# The magnetically induced ¹S₀–³P₀ transition in Be-like ions

## The ion, the fields and the result

A Be-like ion has four electrons. Two fill the $1s$ shell. The other two form the ground level $2s^2\,{}^1S_0$ or, with one of them raised to $2p$, the three levels $2s2p\,{}^3P_J$ with $J=0,1,2$. In the symbol ${}^{2S+1}L_J$, $S$ is the total electron spin, $L$ is the total orbital angular momentum (letter S for $L=0$, P for $L=1$), and $J$ belongs to their vector sum. The projection of $\mathbf J$ on the $z$ axis is $M$. Angular momenta are in units of $\hbar$, and all other quantities are in SI units.

We take a nucleus of spin zero, as in an isotope with even numbers of both protons and neutrons, so that $J$ is the angular momentum of the whole ion. A photon carries at least one unit of angular momentum. The free ion therefore cannot pass between ${}^1S_0$ and ${}^3P_0$, the clock transition, by absorbing or emitting one photon. A static magnetic field along $z$, such as that of an electron beam ion trap, removes the spherical symmetry. It conserves $M$ but mixes states of different $J$, and this mixing opens the transition.

The model has three states, each with $M=0$:

| State | Level | Energy divided by $\hbar$ |
|---|---|---|
| $g$ | $2s^2\,{}^1S_0$ | $0$ |
| $e$ | $2s2p\,{}^3P_0$ | $\omega_0$ |
| $p$ | $2s2p\,{}^3P_1$ | $\omega_1=\omega_0+\Delta$ |

The fine-structure interval $\Delta$ is positive. Both derivations use the following premises.

1. The ion is at rest and free of collisions in a uniform field $B$ along $z$. With the electron spin $g$ factor set to 2 and the diamagnetic term omitted, the interaction is $H_Z=\mu_B B\,(L_z+2S_z)$, where $\mu_B$ is the Bohr magneton.
2. Magnetic matrix elements are evaluated in $LS$ coupling: $e$ and $p$ have $L=S=1$ and share their radial wave functions. The state $g$ has $L=S=0$, so $H_Z$ does not act on it.
3. The spin–orbit interaction gives $p$ a small singlet part. It enters the model through the electric dipole element between $p$ and $g$, of magnitude $d=|\langle g|\hat d_z|p\rangle|$. At zero field $p$ decays to $g$ at the rate $\gamma$, and the model contains no other decay channel.
4. The probe light has the electric field $E_0\cos\omega t$ along $z$, parallel to the magnetic field. Its intensity is $I=c\varepsilon_0E_0^2/2$ and its detuning is $\delta=\omega-\omega_0$. It couples through $H_L=-\hat d_zE_0\cos\omega t$.
5. The levels ${}^3P_2$, ${}^1P_1$ and all higher ones are omitted. The $M=\pm1$ states of ${}^3P_1$ are not reached, because both fields conserve $M$.

Two coupling frequencies are defined by

$$\langle p|H_Z|e\rangle=\hbar\Omega_B,\qquad \langle p|H_L|g\rangle=\hbar\Omega_L\cos\omega t .$$

The phases of the states are chosen to make both positive, so that $\Omega_L=dE_0/\hbar$. The Rabi frequency $\Omega_R$ of the clock transition is defined so that resonant light takes an ion from the ground state to the upper clock state with probability $\sin^2(\Omega_Rt/2)$. Frequencies are angular, and a shift is positive when it raises the resonance frequency.

Under the conditions

$$\Omega_B,\ \Omega_L,\ \gamma,\ |\delta|\ \ll\ \Delta\ \ll\ \omega_0 ,\tag{1}$$

the field admixes $p$ into $e$ with an amplitude of magnitude $\eta$, where

$$\eta=\frac{\Omega_B}{\Delta},\qquad \Omega_B=\sqrt{\frac23}\,\frac{\mu_BB}{\hbar}.\tag{2}$$

The Rabi frequency and the induced decay rate $A$ of the upper clock state are

$$\Omega_R=\frac{\Omega_L\Omega_B}{\Delta},\qquad A=\gamma\left(\frac{\Omega_B}{\Delta}\right)^2 .\tag{3}$$

The quadratic Zeeman shift $\delta_B$ and the probe light shift $\delta_L$ obey

$$\delta_B=-\frac{\Omega_B^2}{\Delta},\qquad \delta_L=\frac{\Omega_L^2}{4\Delta},\qquad \Omega_R^2=4\,|\delta_B|\,\delta_L .\tag{4}$$

## Route A: find the stationary states, then add the light

### The magnetic element from explicit wave functions

Write the product states of orbit and spin as $|M_L,M_S\rangle$. Three of them have $M=0$. For $L=S=1$ we have $\mathbf J^2=4+2\,\mathbf L\cdot\mathbf S$, with

$$\mathbf L\cdot\mathbf S=L_zS_z+\tfrac12(L_+S_-+L_-S_+).$$

Each nonzero raising or lowering element for angular momentum 1 equals $\sqrt2$, so

$$\mathbf L\cdot\mathbf S\,|\pm1,\mp1\rangle=-|\pm1,\mp1\rangle+|0,0\rangle,$$

$$\mathbf L\cdot\mathbf S\,|0,0\rangle=|1,-1\rangle+|-1,1\rangle .$$

Substitution shows that the combinations

$$|e\rangle=\frac{|1,-1\rangle-|0,0\rangle+|-1,1\rangle}{\sqrt3},\qquad |p\rangle=\frac{|-1,1\rangle-|1,-1\rangle}{\sqrt2}$$

have $\mathbf L\cdot\mathbf S=-2$ and $-1$. They therefore have $\mathbf J^2=0$ and $2$, which means $J=0$ and $J=1$.

The operator $L_z+2S_z$ multiplies each product state by $M_L+2M_S$. This factor is $-1$ for $|1,-1\rangle$, zero for $|0,0\rangle$ and $+1$ for $|-1,1\rangle$. Hence

$$(L_z+2S_z)|e\rangle=\frac{|-1,1\rangle-|1,-1\rangle}{\sqrt3}=\sqrt{\frac23}\,|p\rangle ,$$

which is the value of $\Omega_B$ in Eq. (2). In each of $e$ and $p$ the factors $+1$ and $-1$ occur with equal weight, so the diagonal elements vanish and neither state has a linear Zeeman shift.

### The mixed states

In the basis $(e,p)$ the Hamiltonian without light is

$$\frac{H}{\hbar}=\omega_0+\begin{pmatrix}0&\Omega_B\\ \Omega_B&\Delta\end{pmatrix}.$$

Introduce the rotated states

$$|\tilde e\rangle=\cos\theta\,|e\rangle-\sin\theta\,|p\rangle,\qquad |\tilde p\rangle=\sin\theta\,|e\rangle+\cos\theta\,|p\rangle .$$

The element of $H/\hbar$ between them is $\Omega_B\cos2\theta-\tfrac12\Delta\sin2\theta$. It vanishes for $\tan2\theta=2\Omega_B/\Delta$, and we take the root with $0\le\theta<\pi/4$. The two eigenfrequencies are

$$\tilde\omega_{e,p}=\omega_0+\frac{\Delta}{2}\mp\sqrt{\frac{\Delta^2}{4}+\Omega_B^2},\tag{5}$$

with the upper sign for $\tilde e$. The weight of $p$ in $\tilde e$ is

$$\sin^2\theta=\frac12\left(1-\frac{1}{\sqrt{1+4\eta^2}}\right)=\eta^2-3\eta^4+\dots\tag{6}$$

To first order in $\eta$, therefore, $|\tilde e\rangle=|e\rangle-\eta\,|p\rangle$. Expanding the square root in Eq. (5) gives $\tilde\omega_e=\omega_0-\Omega_B^2/\Delta$ to second order. The ground state does not move, so this lowering is the shift $\delta_B$ of Eq. (4).

### The Rabi frequency

The dipole operator has no element between the two $J=0$ states $g$ and $e$. The light reaches $\tilde e$ through its $p$ component:

$$\langle\tilde e|H_L|g\rangle=-\hbar\Omega_L\sin\theta\,\cos\omega t .$$

At $\omega=\tilde\omega_e$ the state $\tilde p$ is off resonance by at least $\Delta\gg\Omega_L$, and its effect is the level shift calculated below. For the resonant pair write the wave function as $b_g|g\rangle+b_e\,e^{-i\omega t}|\tilde e\rangle$. Split the cosine into two exponentials and drop the terms that oscillate at $2\omega$; this is the rotating-wave approximation. On resonance the Schrödinger equation becomes

$$i\dot b_g=-\tfrac12\Omega_L\sin\theta\;b_e,\qquad i\dot b_e=-\tfrac12\Omega_L\sin\theta\;b_g .$$

Starting from $b_g=1$, the solution has $|b_e|^2=\sin^2(\Omega_Rt/2)$ with

$$\Omega_R=\Omega_L\sin\theta .\tag{7}$$

For $\eta\ll1$ this is $\Omega_L\Omega_B/\Delta$, as in Eq. (3).

The components $\hat d_x$ and $\hat d_y$ change $M$ by one and have no element between $g$ and $\tilde e$. Turning a linear polarisation through an angle $\varphi$ away from the magnetic field thus multiplies $\Omega_R$ by $|\cos\varphi|$.

### The decay rate

By Fermi's golden rule, a state that has an electric dipole element of magnitude $d'$ to a nondegenerate lower state, at transition frequency $\omega'$, decays in free space at the rate $\omega'^3d'^2/(3\pi\varepsilon_0\hbar c^3)$. For $p$ at zero field this reads

$$\gamma=\frac{\omega_1^3\,d^2}{3\pi\varepsilon_0\hbar c^3}.\tag{8}$$

For $\tilde e$ the dipole element is $d\sin\theta$ and the frequency is $\tilde\omega_e$. Dividing the two rates removes $d$:

$$A=\gamma\,\sin^2\theta\left(\frac{\tilde\omega_e}{\omega_1}\right)^3 .\tag{9}$$

For $\eta\ll1$ and $\Delta\ll\omega_0$, the squared sine tends to $\eta^2$ and the frequency ratio tends to 1. This gives the rate in Eq. (3).

### The light shift

The light couples $g$ to $\tilde p$ through two exponentials, each of amplitude $\tfrac12\Omega_L\cos\theta$. In second-order perturbation theory each contributes minus its squared amplitude divided by its frequency mismatch. The ground state therefore moves by

$$-\frac{\Omega_L^2\cos^2\theta}{4}\left(\frac{1}{\tilde\omega_p-\omega}+\frac{1}{\tilde\omega_p+\omega}\right).$$

The states $\tilde e$ and $\tilde p$ have the same parity, so the light does not couple them and $\tilde e$ has no corresponding shift. Lowering the ground state raises the resonance. For $\eta\ll1$ and $|\delta|\ll\Delta$,

$$\delta_L=\frac{\Omega_L^2}{4\Delta}\left(1+\frac{\Delta}{2\omega_0+\Delta}\right).\tag{10}$$

The bracket tends to 1 for $\Delta\ll\omega_0$. Multiplying the two shifts then gives $4|\delta_B|\delta_L=\Omega_L^2\Omega_B^2/\Delta^2=\Omega_R^2$, which completes Eq. (4).

## Route B: follow the amplitudes in time

### The magnetic element from symmetry

Write $L_z+2S_z=J_z+S_z$. Since $J_z|e\rangle=0$, the field acts on $e$ as $\mu_BB\,S_z$.

By the Wigner–Eckart theorem, the $z$ component of a vector operator turns a $J=0$ state into a state with $J=1$ and $M=0$. The operator $S_z$ also leaves $L$, $S$ and the radial functions unchanged. It follows that $S_z|e\rangle$ is a multiple of $|p\rangle$, and the magnitude of the multiplier is the norm of $S_z|e\rangle$.

A $J=0$ state is the same in all directions, so $S_x^2$, $S_y^2$ and $S_z^2$ have equal mean values in it. Their sum is $S(S+1)=2$. Therefore

$$|\langle p|S_z|e\rangle|^2=\langle e|S_z^2|e\rangle=\frac{S(S+1)}{3}=\frac23 ,$$

and $\Omega_B$ has the value in Eq. (2). The same theorem makes the diagonal elements of $H_Z$ proportional to $M$, so they vanish for $e$ and $p$.

### The equations of motion

Keep the zero-field states and write the wave function as

$$|\psi\rangle=a_g|g\rangle+e^{-i\omega t}\left(a_p|p\rangle+a_e|e\rangle\right).$$

Spontaneous emission is included in the Weisskopf–Wigner form, with a rate taken to be independent of frequency. This adds $-i\gamma/2$ to the frequency of $p$. The amplitudes then describe an ion that has not yet emitted a photon, and the loss of norm is the probability of emission. After the terms oscillating at $2\omega$ are dropped, the Schrödinger equation reads

$$\begin{aligned}i\dot a_g&=\tfrac12\Omega_L\,a_p,\\ i\dot a_p&=K a_p+\tfrac12\Omega_L\,a_g+\Omega_B\,a_e,\\ i\dot a_e&=-\delta\,a_e+\Omega_B\,a_p,\end{aligned}\tag{11}$$

where $K=\Delta-\delta-i\gamma/2$.

### Eliminating the fast amplitude

The middle equation is a linear first-order system driven by $f=\tfrac12\Omega_La_g+\Omega_Ba_e$. For one frequency component $f_0e^{-i\lambda t}$ of the drive, the solution with $a_p(0)=0$ is

$$a_p(t)=-\frac{f_0}{K-\lambda}\left(e^{-i\lambda t}-e^{-iKt}\right).$$

The second term is a transient that oscillates at about $\Delta$ and decays as $e^{-\gamma t/2}$. Integrating it in the other two equations supplies another factor $\Omega_L/K$ or $\Omega_B/K$. It thus changes $a_g$ and $a_e$ by amounts of second order in the small ratios that do not grow with time, and we drop it.

The first term follows the drive. For $|\lambda|,|\delta|\ll\Delta$ its denominator is $\Delta-i\gamma/2$ for every component, so

$$a_p=-\frac{\tfrac12\Omega_L\,a_g+\Omega_B\,a_e}{\Delta-i\gamma/2}.\tag{12}$$

With the light off and $\gamma\ll\Delta$, this gives $a_p=-\eta\,a_e$, the admixture of Eq. (2).

Inserting Eq. (12) into the first and third of Eqs. (11) leaves two equations:

$$i\frac{d}{dt}\begin{pmatrix}a_g\\a_e\end{pmatrix}=\left[\begin{pmatrix}0&0\\0&-\delta\end{pmatrix}+V\right]\begin{pmatrix}a_g\\a_e\end{pmatrix},$$

$$V=-\frac{1}{\Delta-i\gamma/2}\begin{pmatrix}\Omega_L^2/4&\Omega_L\Omega_B/2\\ \Omega_L\Omega_B/2&\Omega_B^2\end{pmatrix}.\tag{13}$$

Under conditions (1) every entry in the square bracket is small compared with $\Delta$. The frequencies $\lambda$ of the solutions are then small as well, as the elimination required.

### Shifts and decay

The real part of a diagonal element of $V$ is a level shift, and minus twice its imaginary part is a rate of population loss. Use

$$\frac{1}{\Delta-i\gamma/2}=\frac{\Delta+i\gamma/2}{\Delta^2+\gamma^2/4}.$$

The element $V_{ee}$ gives

$$\delta_B=-\frac{\Omega_B^2\,\Delta}{\Delta^2+\gamma^2/4},\qquad A=\frac{\gamma\,\Omega_B^2}{\Delta^2+\gamma^2/4}.\tag{14}$$

The element $V_{gg}$ lowers the ground state by $\delta_L$ and gives the rate $R$ at which a ground-state ion scatters probe photons:

$$\delta_L=\frac{\Omega_L^2\,\Delta/4}{\Delta^2+\gamma^2/4},\qquad R=\frac{\gamma\,\Omega_L^2/4}{\Delta^2+\gamma^2/4}.\tag{15}$$

For $\gamma\ll\Delta$ these reduce to the decay rate in Eq. (3) and the two shifts in Eq. (4).

### Oscillation and the product rule

For $\gamma\ll\Delta$ and times with $(A+R)\,t\ll1$, the imaginary part of $V$ can be dropped. The off-diagonal element is then $-\Omega_R/2$ with $\Omega_R=\Omega_L\Omega_B/\Delta$. The diagonal elements of the square bracket are $-\delta_L$ and $-\delta+\delta_B$, and their difference is the detuning from the shifted resonance,

$$\delta'=\delta-\delta_B-\delta_L .$$

Removing their mean changes the overall phase and leaves $+\delta'/2$ and $-\delta'/2$ on the diagonal. With $W=\sqrt{\Omega_R^2+\delta'^2}$, the solution that starts in $g$ is

$$a_g=\cos\frac{Wt}{2}-i\,\frac{\delta'}{W}\sin\frac{Wt}{2},\qquad a_e=i\,\frac{\Omega_R}{W}\sin\frac{Wt}{2}.$$

The excitation probability is

$$|a_e|^2=\frac{\Omega_R^2}{\Omega_R^2+\delta'^2}\,\sin^2\frac{Wt}{2}.\tag{16}$$

At $\delta'=0$ it equals $\sin^2(\Omega_Rt/2)$, which identifies $\Omega_R$ as the Rabi frequency of Eq. (3).

The matrix in Eq. (13) is the product of the column $(\Omega_L/2,\ \Omega_B)$ with its own transpose, because both clock states couple through the single state $p$. Its determinant is therefore zero, so $V_{ge}^2=V_{gg}V_{ee}$. This reads $\Omega_R^2/4=\delta_L|\delta_B|$, the product rule of Eq. (4).

## What each route assumes

Both routes rest on premises 1 to 5, and both use the rotating-wave approximation for the resonant drive. They apply the inequalities (1) at different steps.

**Route A** takes the magnetic element from explicit $LS$ wave functions. Within the three-state model it diagonalises the magnetic coupling for any $\Omega_B/\Delta$, so Eqs. (5) to (7) do not need a small $\eta$. The light is a perturbation on the mixed states, which needs $\Omega_L,|\omega-\tilde\omega_e|\ll\Delta$. The golden rule treats those states as separate, sharp levels, which needs $\gamma\ll\Delta$. The condition $\Delta\ll\omega_0$ enters last, when the frequency factors in Eqs. (9) and (10) are set to 1.

**Route B** takes the magnetic element from rotational symmetry and the value $S=1$, without wave functions. It treats the two couplings alike and needs $\Omega_B,\Omega_L,|\delta|\ll\Delta$ to eliminate $a_p$. It keeps the damping in the denominators, so Eqs. (14) and (15) do not need $\gamma\ll\Delta$. The condition $\Delta\ll\omega_0$ enters first, in Eqs. (11). A constant $\gamma$ assigns the same emission rate to a dipole oscillating at $\omega_0$ as to one at $\omega_1$, and dropping the terms at $2\omega$ removes the second term of Eq. (10).

| Feature | Route A | Route B |
|---|---|---|
| Magnetic mixing | all orders in $\eta$ | lowest order in $\eta$ |
| Decay | golden rule, after mixing | damping in the equations of motion |
| Cubed frequency ratio in $A$ | kept | set to 1 |
| Width of $p$ in the denominators | set to zero | kept |

Where all of conditions (1) hold, both routes give Eqs. (2) to (4).

## Consequences of the product rule

Since $\Omega_B\propto B$ and $\Omega_L\propto\sqrt I$, the results scale as

$$\Omega_R\propto B\sqrt I,\qquad A\propto B^2,\qquad \delta_B\propto B^2,\qquad \delta_L\propto I .$$

At a fixed Rabi frequency, halving the field requires four times the intensity. The Zeeman shift falls to a quarter and the light shift grows fourfold, leaving their product unchanged.

Suppose that levels outside the model add a further light shift proportional to $I$ and leave $\Omega_R$ and $\delta_B$ unchanged. The total light shift is then $r\delta_L$, with $r$ independent of $B$ and $I$. For $r\ne0$,

$$\Omega_R^2=\frac{4}{|r|}\,|\delta_B|\,|r\delta_L| .$$

The squared Rabi frequency remains proportional to the product of the two shifts, while the coefficient 4 belongs to the three-state model.

The product rule also fixes the required field stability. A small fractional change $\epsilon$ of $B$ moves the resonance by $2\epsilon\,\delta_B$. By Eq. (16), the peak excitation probability falls to one half when $|\delta'|=\Omega_R$. This happens at

$$|\epsilon|=\frac{\Omega_R}{2|\delta_B|}=\sqrt{\frac{\delta_L}{|\delta_B|}}=\frac{\Omega_L}{2\Omega_B}.\tag{17}$$

## A model ion in a trap field

Take a model Be-like ion with three assumed parameters: a clock energy $\hbar\omega_0$ of 20 eV, a fine-structure interval $\hbar\Delta$ of 0.25 eV and a rate $\gamma$ of 4.0 × 10⁵ s⁻¹. All numbers below belong to this three-state model.

Equation (8) gives a dipole element $d$ of 0.00673 times the product of the elementary charge and the Bohr radius. A probe intensity of 1 W/cm² corresponds to a field amplitude $E_0$ of 2740 V/m. Then $\Omega_L/2\pi$ is 236 kHz, and the light shift $\delta_L/2\pi$ is 2.31 × 10⁻⁴ Hz.

Equations (2) to (4) give the following values at three trap fields. The last column is the decay rate from Eq. (9), which keeps the frequency factor.

| $B$ (T) | $\eta$ | $\delta_B/2\pi$ (MHz) | $\Omega_R/2\pi$ (Hz) | $A$, Eq. (3) (s⁻¹) | $A$, Eq. (9) (s⁻¹) |
|---|---|---|---|---|---|
| 1 | 1.89 × 10⁻⁴ | −2.16 | 44.7 | 0.0143 | 0.0138 |
| 3 | 5.67 × 10⁻⁴ | −19.4 | 134 | 0.129 | 0.124 |
| 5 | 9.45 × 10⁻⁴ | −54.0 | 223 | 0.357 | 0.344 |

Besides $\eta$, the small ratios in conditions (1) are $\Omega_L/\Delta$ = 3.9 × 10⁻⁹, $\gamma/\Delta$ = 1.1 × 10⁻⁹ and $\Delta/\omega_0$ = 0.0125. The two decay columns differ by the factor $(\omega_0/\omega_1)^3$ = 0.963. The relative correction $3\eta^2$ from Eq. (6) is 2.7 × 10⁻⁶ at the highest field.

At 5 T, Eq. (9) gives the upper clock state a radiative lifetime of 2.90 s. A resonant pulse of duration $\pi/\Omega_R$, here 2.24 ms, transfers the ion from the ground state to that state. Over this pulse $(A+R)\,t$ is 8.0 × 10⁻⁴, so the condition for the undamped solution (16) is met. By Eq. (17), the peak excitation probability stays above one half as long as the field remains within a fraction 2.1 × 10⁻⁶ of its set value.

This tolerance follows from Eq. (16) with $\delta'=-2\epsilon\,\delta_B$, plotted here against $\epsilon$ for a probe of 1 W/cm² tuned to the shifted resonance at the set field. At 5 T the probability after a pulse of fixed duration 2.24 ms falls faster than the peak value $\Omega_R^2/W^2$, because the detuning also speeds up the oscillation. At 1 T the peak value reaches one half only at $|\epsilon|$ = 1.0 × 10⁻⁵, since at fixed intensity the tolerance scales as $1/B$.

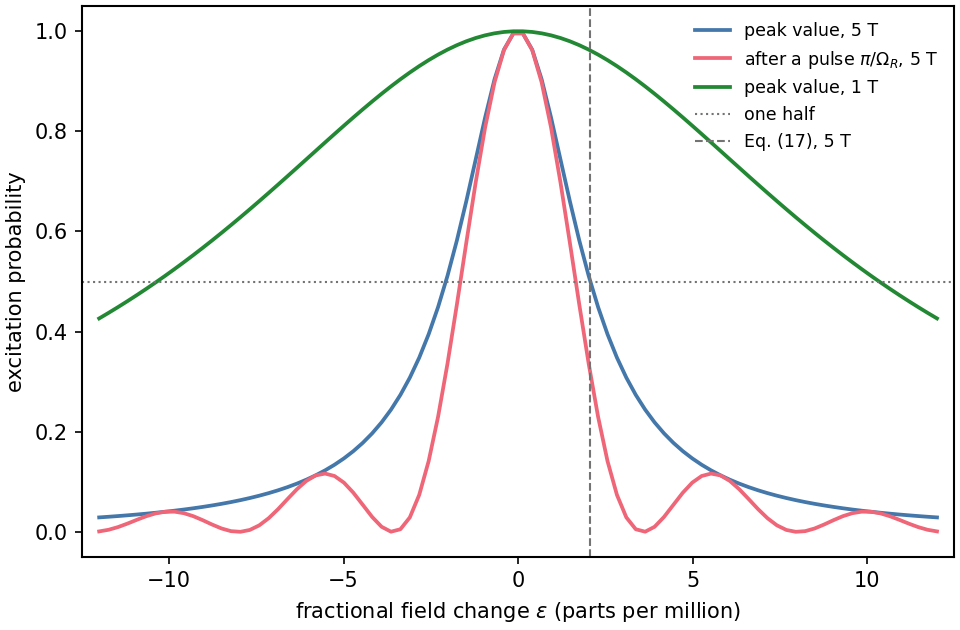

